# Single-integral limit for an ultrathin uniaxial layer

For a layer much thinner than the wavelength, with its optic axis along the surface normal, the first-order change of the ellipsometric ratio $\rho=r_p/r_s$ is an angle factor times one integral over the layer,

$$J=\int_0^d\left(\epsilon_o+\frac{\epsilon_a\epsilon_s}{\epsilon_e}-\epsilon_a-\epsilon_s\right)dz .$$

Layers with equal $J$ therefore give the same first-order change at every angle of incidence, at a given wavelength and for a given ambient and substrate.

## Premises and conventions

- The ambient fills $z<0$ and has real permittivity $\epsilon_a>0$. The substrate fills $z>d$, is isotropic and absorbs: $\operatorname{Im}\epsilon_s>0$.
- The layer fills $0<z<d$. Its relative permittivity is $\epsilon_o(z)$ in the plane and $\epsilon_e(z)$ along the normal. All media are non-magnetic.
- Fields vary as $e^{i(k_0 s x-\omega t)}$, with $k_0=\omega/c=2\pi/\lambda$ and $s=\sqrt{\epsilon_a}\sin\theta$. The angle of incidence obeys $0\le\theta<90^\circ$.
- "First order" means $d\to0$ at fixed $\lambda$ and $\theta$, with the profiles held fixed as functions of $z/d$. The functions $\epsilon_o$ and $1/\epsilon_e$ are bounded.
- $r_s$ is a ratio of $E_y$ amplitudes and $r_p$ a ratio of $H_y$ amplitudes, both referred to $z=0$. Defining $r_p$ with the opposite sign leaves $\rho/\rho_0$ unchanged, where the index 0 marks the bare substrate.

The scaled normal wave numbers are

$$q_a=\sqrt{\epsilon_a}\cos\theta,\qquad q_s=\sqrt{\epsilon_s-s^2},\quad \operatorname{Im}q_s>0 .$$

## Step 1: field equations

A prime denotes $d/dz$. For s polarization, Faraday's law gives $H_x=iE_y'/(\omega\mu_0)$ and $H_z=k_0sE_y/(\omega\mu_0)$. The $y$ component of Ampère's law then becomes

$$E_y''=-k_0^2(\epsilon_o-s^2)E_y .$$

For p polarization, Ampère's law gives

$$E_x=\frac{H_y'}{i\omega\varepsilon_0\epsilon_o},\qquad E_z=-\frac{k_0sH_y}{\omega\varepsilon_0\epsilon_e},$$

where $\varepsilon_0$ is the vacuum permittivity. Inserting these into $E_x'-ik_0sE_z=i\omega\mu_0H_y$ yields

$$\left(\frac{H_y'}{\epsilon_o}\right)'=-k_0^2\left(1-\frac{s^2}{\epsilon_e}\right)H_y .$$

Continuity of the tangential fields makes the following two ratios continuous across every interface:

$$u=\frac{E_y'}{ik_0E_y},\qquad v=\frac{H_y'}{ik_0\epsilon_oH_y}.$$

In the isotropic outer media, $\epsilon_o$ in $v$ is replaced by $\epsilon_a$ or $\epsilon_s$. Differentiating the ratios and using the field equations gives

$$u'=ik_0(\epsilon_o-s^2-u^2),\qquad v'=ik_0\left(1-\frac{s^2}{\epsilon_e}-\epsilon_ov^2\right).$$

The substrate carries a transmitted wave alone, so $u(d)=q_s$ and $v(d)=v_s=q_s/\epsilon_s$. The field at $z=d$ is nonzero, because a zero transmitted wave would make all fields vanish. By continuity it stays nonzero through a sufficiently thin layer, so the ratios are well defined.

## Step 2: first order in thickness

The right-hand sides are bounded near the substrate values. Across the layer, $u$ and $v$ thus move by $O(k_0d)$. Replacing them by $q_s$ and $v_s$ on the right changes the integrals at $O(d^2)$. With $q_s^2=\epsilon_s-s^2$, the changes at $z=0$ are

$$\delta u=-ik_0\int_0^d(\epsilon_o-\epsilon_s)\,dz,$$

$$\delta v=-ik_0\int_0^d\left[1-\frac{s^2}{\epsilon_e}-\frac{\epsilon_o(\epsilon_s-s^2)}{\epsilon_s^2}\right]dz .$$

An incident and a reflected wave in the ambient give $u(0)=q_a(1-r_s)/(1+r_s)$, and the analogous relation for $v$. With $v_a=q_a/\epsilon_a$,

$$r_s=\frac{q_a-u(0)}{q_a+u(0)},\qquad r_p=\frac{v_a-v(0)}{v_a+v(0)} .$$

Taking logarithmic derivatives at the bare-substrate values,

$$\delta\ln r_s=-\frac{2q_a\,\delta u}{q_a^2-q_s^2},\qquad \delta\ln r_p=-\frac{2v_a\,\delta v}{v_a^2-v_s^2}.$$

The denominators factor as

$$q_a^2-q_s^2=\epsilon_a-\epsilon_s,\qquad v_a^2-v_s^2=\frac{(\epsilon_s-\epsilon_a)D}{\epsilon_a^2\epsilon_s^2},$$

$$D=\epsilon_a\epsilon_s-s^2(\epsilon_a+\epsilon_s)=\epsilon_a(\epsilon_s\cos^2\theta-\epsilon_a\sin^2\theta).$$

Neither vanishes: $\epsilon_s$ is complex while $\epsilon_a$ is real, and $\operatorname{Im}D=\epsilon_a\cos^2\theta\,\operatorname{Im}\epsilon_s>0$. Hence both bare reflection coefficients are finite and nonzero, and the logarithmic changes are defined.

## Step 3: the two integrals collapse into one

Subtracting the s change from the p change over a common denominator gives

$$\delta\ln\rho=\frac{2ik_0q_a}{(\epsilon_s-\epsilon_a)D}\int_0^dN\,dz,$$

$$N=\epsilon_a\left[\epsilon_s^2\left(1-\frac{s^2}{\epsilon_e}\right)-\epsilon_o(\epsilon_s-s^2)\right]-(\epsilon_s-\epsilon_o)D .$$

The terms without $s^2$ are $\epsilon_a\epsilon_s(\epsilon_s-\epsilon_o)$ from each part, and they cancel. The remaining terms are

$$N=s^2\left[-\frac{\epsilon_a\epsilon_s^2}{\epsilon_e}+\epsilon_a\epsilon_o+(\epsilon_s-\epsilon_o)(\epsilon_a+\epsilon_s)\right].$$

Expanding the last product cancels $\epsilon_a\epsilon_o$ and leaves a common factor $\epsilon_s$:

$$N=-s^2\epsilon_s\left(\epsilon_o+\frac{\epsilon_a\epsilon_s}{\epsilon_e}-\epsilon_a-\epsilon_s\right).$$

Inserting $s$, $q_a$ and $D$ gives the result

$$\boxed{\ln\frac{\rho}{\rho_0}=G(\theta)\,J+O(d^2)},$$

$$G(\theta)=\frac{2ik_0\sqrt{\epsilon_a}\,\epsilon_s\cos\theta\sin^2\theta}{(\epsilon_a-\epsilon_s)(\epsilon_s\cos^2\theta-\epsilon_a\sin^2\theta)} .$$

The factor $G$ contains no layer property. For $0<\theta<90^\circ$ it is nonzero, so one angle determines $J$ at first order. Further angles at the same wavelength return the same $J$.

## Step 4: which layers share the same J?

Separating the terms proportional to $\epsilon_s$,

$$J=A-\epsilon_sB,\qquad A=\int_0^d(\epsilon_o-\epsilon_a)\,dz,\qquad B=\int_0^d\left(1-\frac{\epsilon_a}{\epsilon_e}\right)dz .$$

For a lossless layer, $A$ and $B$ are real. Since $\operatorname{Im}\epsilon_s>0$, the complex number $J$ then fixes both. A uniform uniaxial layer has three unknowns, $d$, $\epsilon_o$ and $\epsilon_e$, so one combination remains free.

Take an isotropic layer 1 with thickness $d_1$ and permittivity $\epsilon_1$. A uniaxial layer 2 of thickness $d_2$ has the same $A$ and $B$ if, with $f=d_1/d_2$,

$$\epsilon_{o}=\epsilon_a+f(\epsilon_1-\epsilon_a),\qquad \epsilon_{e}=\frac{\epsilon_a}{1-f(1-\epsilon_a/\epsilon_1)} .$$

The denominator must be positive for $\epsilon_e$ to be positive.

## Illustration: 2 nm Al₂O₃ on GaAs at 500 nm

The wavelength is 500 nm and the ambient has $\epsilon_a$ = 1. The photon energy, 2.48 eV, exceeds the GaAs band gap of 1.42 eV at 300 K (compiled value, Wing 2021), so the substrate is modelled as absorbing. Its permittivity is assumed to be $\epsilon_s$ = 18 + 3.5 i.

Layer 1 represents the oxide, with thickness 2 nm and an assumed isotropic permittivity of 2.7. Layer 2 is a uniaxial alternative with an assumed thickness of 3 nm. The matching formulas give it $\epsilon_o$ = 2.13 and $\epsilon_e$ = 1.72. Both layers have

$J$ = (−19.3) + (−4.41) i nm.

The thickness $d_2$ is varied in the plot, which shows the $\epsilon_o$ and $\epsilon_e$ that keep $J$ equal to that of layer 1, with $d_1$ = 2 nm, $\epsilon_1$ = 2.7 and $\epsilon_a$ = 1 held fixed. The curves cross at $d_2=d_1$, where the layer is isotropic. For thicker layers both permittivities fall towards $\epsilon_a$, with $\epsilon_o$ above $\epsilon_e$.

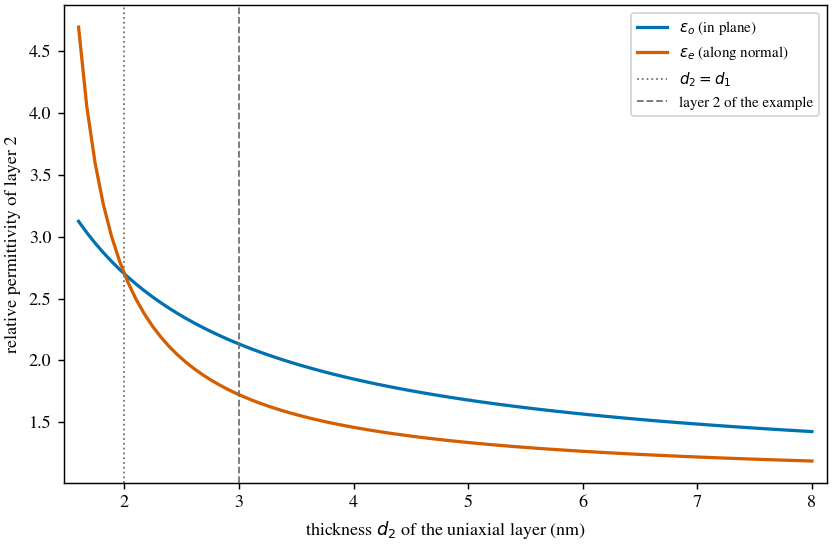

To compare beyond first order, the ratio equations are solved for a uniform layer. Both have the form $w'=ik_0(\alpha-\beta w^2)$. For s polarization, $\alpha=\epsilon_o-s^2$ and $\beta=1$; for p polarization, $\alpha=1-s^2/\epsilon_e$ and $\beta=\epsilon_o$. With $w(d)=w_s$ and $\kappa=\sqrt{\alpha\beta}$, the solution is

$$w(0)=\frac{w_s-i\alpha t}{1-i\beta w_st},\qquad t=\frac{\tan(\kappa k_0d)}{\kappa}.$$

Writing $\rho=\tan\psi\,e^{i\Delta}$, the real part of $\ln(\rho/\rho_0)$ is the change of $\ln\tan\psi$ and the imaginary part is the change of $\Delta$. The table gives $\delta\Delta$ in degrees.

| $\theta$ | $\delta\Delta$, first order | $\delta\Delta$, layer 1, full | $\delta\Delta$, layer 2, full |
|---|---:|---:|---:|
| 50° | 1.620 | 1.620 | 1.620 |
| 60° | 2.928 | 2.925 | 2.924 |
| 70° | 7.001 | 6.907 | 6.901 |

The corresponding changes of $\ln\tan\psi$ are:

| $\theta$ | First order | Layer 1, full | Layer 2, full |
|---|---:|---:|---:|
| 50° | -0.00017 | -0.00017 | -0.00008 |
| 60° | 0.00078 | 0.00112 | 0.00126 |
| 70° | 0.01340 | 0.01745 | 0.01778 |

At each listed angle, the complex values of $\ln(\rho/\rho_0)$ for the two layers differ by less than one fiftieth of the first-order change. This difference contains no first-order term, since the two values of $J$ agree. In this model, the angle scan therefore leaves a 2 nm isotropic layer and a 3 nm uniaxial layer unresolved at first order.